## Appendix A. Inferring a three-state torsional chain and its convergence bound

### A.1 Convergence of a finite chain

Let $P(x,y)$ be the probability of a step from state $x$ to state $y$ of a finite set. Distributions are row vectors evolving as $\mu\to\mu P$, and $\mathbf 1$ is the column of ones, so that $P\mathbf 1=\mathbf 1$. By the Perron–Frobenius theorem, an irreducible aperiodic $P$ has a simple eigenvalue 1 whose normalised left eigenvector $\pi$ has positive entries, and all other eigenvalues obey $|\lambda|<1$. With $\|z\|_1=\sum_y|z(y)|$, the total-variation distance from $\pi$ after $n$ steps from $x$ is $D_n(x)=\tfrac12\|P^n(x,\cdot)-\pi\|_1\le 1$.

Suppose that Doeblin's condition holds: $P^m(x,y)\ge\varepsilon\,\nu(y)$ for all $x$ and $y$, with an integer $m\ge1$, a distribution $\nu$ and $0<\varepsilon\le1$. Then $P^m=\varepsilon\,\mathbf 1\nu+(1-\varepsilon)S$ with a stochastic matrix $S$. A row vector with $z\mathbf 1=0$ obeys $zP^m=(1-\varepsilon)zS$, and by the triangle inequality no stochastic matrix increases $\|z\|_1$. Each block of $m$ steps therefore multiplies the norm by at most $1-\varepsilon$, and leftover steps do not enlarge it. Taking $z$ as the initial distribution minus $\pi$ gives

$$D_n(x)\le(1-\varepsilon)^{\lfloor n/m\rfloor}.\tag{A1}$$

A left eigenvector with $\lambda\ne1$ satisfies $z\mathbf 1=zP\mathbf 1=\lambda z\mathbf 1$, so it has zero sum and contracts in the same way. Summing Doeblin's condition over $y$ shows that the largest admissible $\varepsilon$ is reached with $\nu$ proportional to the column minima of $P^m$. Thus

$$|\lambda|^m\le1-\varepsilon,\qquad \varepsilon=\sum_y\min_x P^m(x,y).\tag{A2}$$

### A.2 Model and data

The torsion of n-butane at $T=$ 300 K is modelled by three states, ordered as trans $t$, gauche $g^+$ and gauche $g^-$. Each gauche state is assumed to lie above trans by the same molar free energy $\Delta>0$, and $w=e^{-\Delta/RT}$, with $R$ the gas constant. A Metropolis sampler proposes each directed move between trans and a gauche state with probability $a$, and the move from one gauche state to the other with probability $b$; otherwise it stays. Moves out of trans are accepted with probability $w$ and the rest with probability 1:

$$P=\begin{pmatrix}1-2aw&aw&aw\\ a&1-a-b&b\\ a&b&1-a-b\end{pmatrix}.$$

For $0<a\le\tfrac12$ and $0\le b\le1-a$ the chain is irreducible, and it is aperiodic because $P(t,t)>0$.

Two batches of $M=$ 10000 independent replicas each are run for $m=$ 25 steps. The table gives the final fractions, which were made for this exercise and rounded to three decimals. Everything inferred from them belongs to the model.

| Initial state | Fraction in $t$ | Fraction in $g^+$ | Fraction in $g^-$ |
|---|---|---|---|
| $t$ | 0.781 | 0.112 | 0.107 |
| $g^+$ | 0.404 | 0.538 | 0.058 |

The unknowns are $\Delta$, $a$, $b$ and a run length that guarantees $D_n\le\tau=$ 0.001 from every initial state.

### A.3 Inversion

Detailed balance gives $\pi=\pi_t\,(1,w,w)$ with $\pi_t=1/(1+2w)$. Direct multiplication shows that $\phi_s=(2w,-1,-1)^{\mathsf T}$ and $\phi_a=(0,1,-1)^{\mathsf T}$ are right eigenvectors, with eigenvalues

$$\lambda_s=1-a(1+2w),\qquad \lambda_a=1-a-2b.$$

Define $u=1-P^m(t,t)$, $v=P^m(g^+,t)$ and $r=P^m(g^+,g^-)$. The symmetry between the gauche states then fixes the whole matrix:

$$P^m=\begin{pmatrix}1-u&u/2&u/2\\ v&1-v-r&r\\ v&r&1-v-r\end{pmatrix}.\tag{A3}$$

Applying $P^m$ to $(1,0,0)^{\mathsf T}=\pi_t(\mathbf 1+\phi_s)$ and to $\phi_a$ yields

$$u=(1-\pi_t)(1-\lambda_s^m),\qquad v=\pi_t(1-\lambda_s^m),\qquad 1-v-2r=\lambda_a^m.\tag{A4}$$

Write $s=1-u-v=\lambda_s^m$ and $d=1-v-2r=\lambda_a^m$. Both eigenvalues are real and $m$ is odd, so the roots $\lambda_s=s^{1/m}$ and $\lambda_a=d^{1/m}$ are unique. With $\pi_t=v/(u+v)$, the parameters follow as

$$\Delta=RT\ln\frac{2v}{u},\qquad a=\pi_t(1-\lambda_s),\qquad b=\frac{1-\lambda_a-a}{2}.\tag{A5}$$

The data give $u=$ 0.219, $v=$ 0.404 and $r=$ 0.058, hence $s=$ 0.377 and $d=$ 0.480. The eigenvalues are $\lambda_s=$ 0.9617 and $\lambda_a=$ 0.9711, and the stationary trans fraction is $\pi_t=$ 0.648.

Because $s$ and $d$ are positive, the column minima of (A3) are $v$ in the first column and $\min(u/2,r)$ in each of the others. Equation (A2) gives

$$\varepsilon=v+\min(u,2r)=1-\max(s,d).\tag{A6}$$

The eigenvalue inequality in (A2) is therefore an equality for the slower mode of this chain. Here $d>s$, so $\varepsilon=v+2r$.

### A.4 Propagation of errors

The counts in each batch are multinomial, and the batches are independent. The estimate of $u$ is thus uncorrelated with the other two, and

$$\operatorname{var}u=\frac{u(1-u)}{M},\quad \operatorname{var}v=\frac{v(1-v)}{M},\quad \operatorname{var}r=\frac{r(1-r)}{M},\quad \operatorname{cov}(v,r)=-\frac{vr}{M}.$$

Standard errors are taken to first order in the fluctuations and evaluated at the observed fractions. A quantity $\theta(u,v,r)$ with partial derivatives $\theta_u,\theta_v,\theta_r$ then has

$$M\sigma_\theta^2=u(1-u)\theta_u^2+v\theta_v^2+r\theta_r^2-(v\theta_v+r\theta_r)^2.\tag{A7}$$

The differentials $\delta\Delta=RT(\delta v/v-\delta u/u)$ and $\delta\varepsilon=-\delta d=\delta v+2\,\delta r$ give

$$\sigma_\Delta=\frac{RT}{\sqrt M}\sqrt{\frac{1-u}{u}+\frac{1-v}{v}},\qquad \sigma_\varepsilon=\sigma_d=\sqrt{\frac{1-v-d^2}{M}}.\tag{A8}$$

For the eigenvalues, $\delta\lambda_s=-k_s(\delta u+\delta v)$ and $\delta\lambda_a=-k_a(\delta v+2\,\delta r)$, where $k_s=\lambda_s/(ms)$ and $k_a=\lambda_a/(md)$. Inserting these and $\delta\pi_t=(u\,\delta v-v\,\delta u)/(u+v)^2$ into the differentials of (A5) gives

$$a_u=\pi_tk_s-\frac{(1-\lambda_s)v}{(u+v)^2},\qquad a_v=\pi_tk_s+\frac{(1-\lambda_s)u}{(u+v)^2},\qquad a_r=0,$$

$$b_u=-\frac{a_u}{2},\qquad b_v=\frac{k_a-a_v}{2},\qquad b_r=k_a.$$

Equations (A5)–(A8) now yield the estimates and their errors.

| Quantity | Estimate | Standard error | Relative error (%) |
|---|---|---|---|
| $\Delta$ (kJ/mol) | 3.256 | 0.056 | 1.7 |
| $a$ | 0.02482 | 0.00044 | 1.8 |
| $b$ | 0.00206 | 0.00020 | 9.8 |
| $\varepsilon$ | 0.520 | 0.006 | 1.2 |

Rounding changes each of $u$, $v$ and $r$ by at most $\rho=$ 0.0005, and hence $\theta$ by at most $\rho(|\theta_u|+|\theta_v|+|\theta_r|)$ to first order. For all four quantities this is less than a third of the standard error.

The choice of branch in (A6) rests on $d-s=u-2r$, which by (A7) lies 17 standard errors above zero. The difference between the two gauche fractions of the first batch was not used in the inversion and tests the assumed symmetry. The model gives it mean zero and variance $u/M$, and the observed value is 1.1 standard errors.

### A.5 Run length and choice of lag

By (A1), $D_n\le\tau$ is guaranteed for $n\ge n_*=m\lceil K\rceil$, where

$$K=\frac{\ln\tau}{\ln(1-\varepsilon)},\qquad \sigma_K=\frac{K\,\sigma_\varepsilon}{(1-\varepsilon)\,|\ln(1-\varepsilon)|}.$$

The data give $K=$ 9.41 ± 0.16, so $n_*=$ 250 steps. Lowering $\varepsilon$ by three standard errors leaves $n_*$ unchanged.

Equation (A4) holds with any $n$ in place of $m$. For $\lambda_a>\lambda_s>0$ it gives the distances of the fitted chain as

$$D_n(t)=(1-\pi_t)\lambda_s^n,\qquad D_n(g^\pm)=\tfrac12\left(\pi_t\lambda_s^n+\lambda_a^n\right).$$

At $n_*$ these are 2.0 × 10⁻⁵ and 3.4 × 10⁻⁴, against the bound 6.5 × 10⁻⁴. Along multiples of $m$ the bound equals $\lambda_a^n$, so the ratio of $D_n(g^\pm)$ to it tends to $\tfrac12$.

The total-variation distance $D_n$ of the fitted chain is plotted against $n$ on a logarithmic scale for trans and gauche starts, together with the bound (A1) for $m=$ 25 and $\varepsilon=$ 0.520. The bound is a staircase that lies above both curves and first falls below $\tau$ at $n_*=$ 250 steps, when both distances are already within the tolerance. At large $n$ the gauche curve decays at the same average rate as the staircase, while the trans curve, which contains only $\lambda_s$, falls faster.

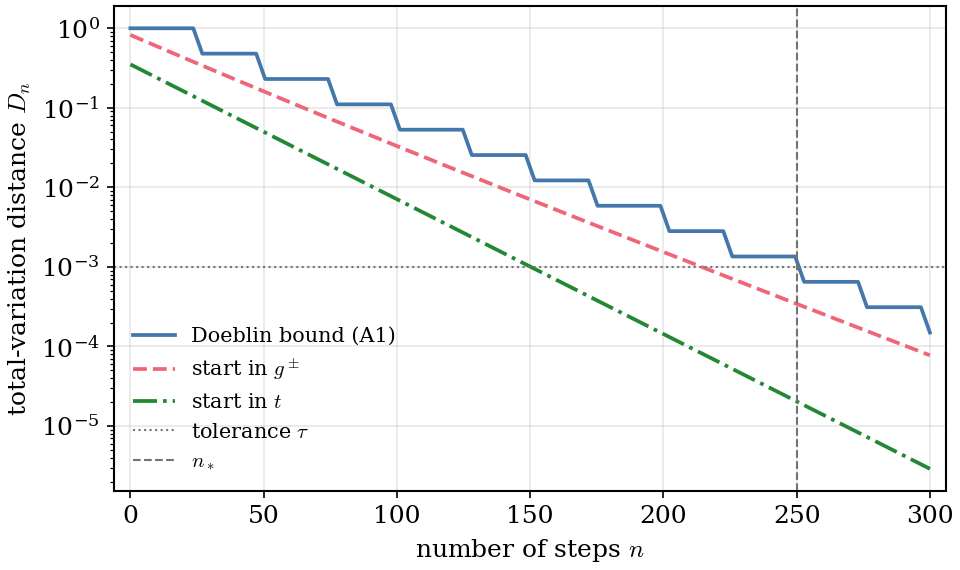

At large $m$, a longer lag acts in opposite ways on the errors of $\Delta$ and $\lambda_a$. Both $u$ and $v$ increase with $m$, so $\sigma_\Delta$ decreases towards $RT\sqrt{[2w+1/(2w)]/M}=$ 0.039 kJ/mol. The signal $d$ decays as $\lambda_a^m$, while its error tends to $\sqrt{(1-\pi_t)/M}=$ 0.0059. The first-order error $k_a\sigma_d$ of $\lambda_a$ therefore grows as $\lambda_a^{-m}/m$ at large $m$. At a lag of $n_*$ the signal is 6.5 × 10⁻⁴, less than a fifth of its standard error: batches of this size that are converged to the tolerance $\tau$ determine $\Delta$ but no longer resolve the decay from which $b$ is inferred.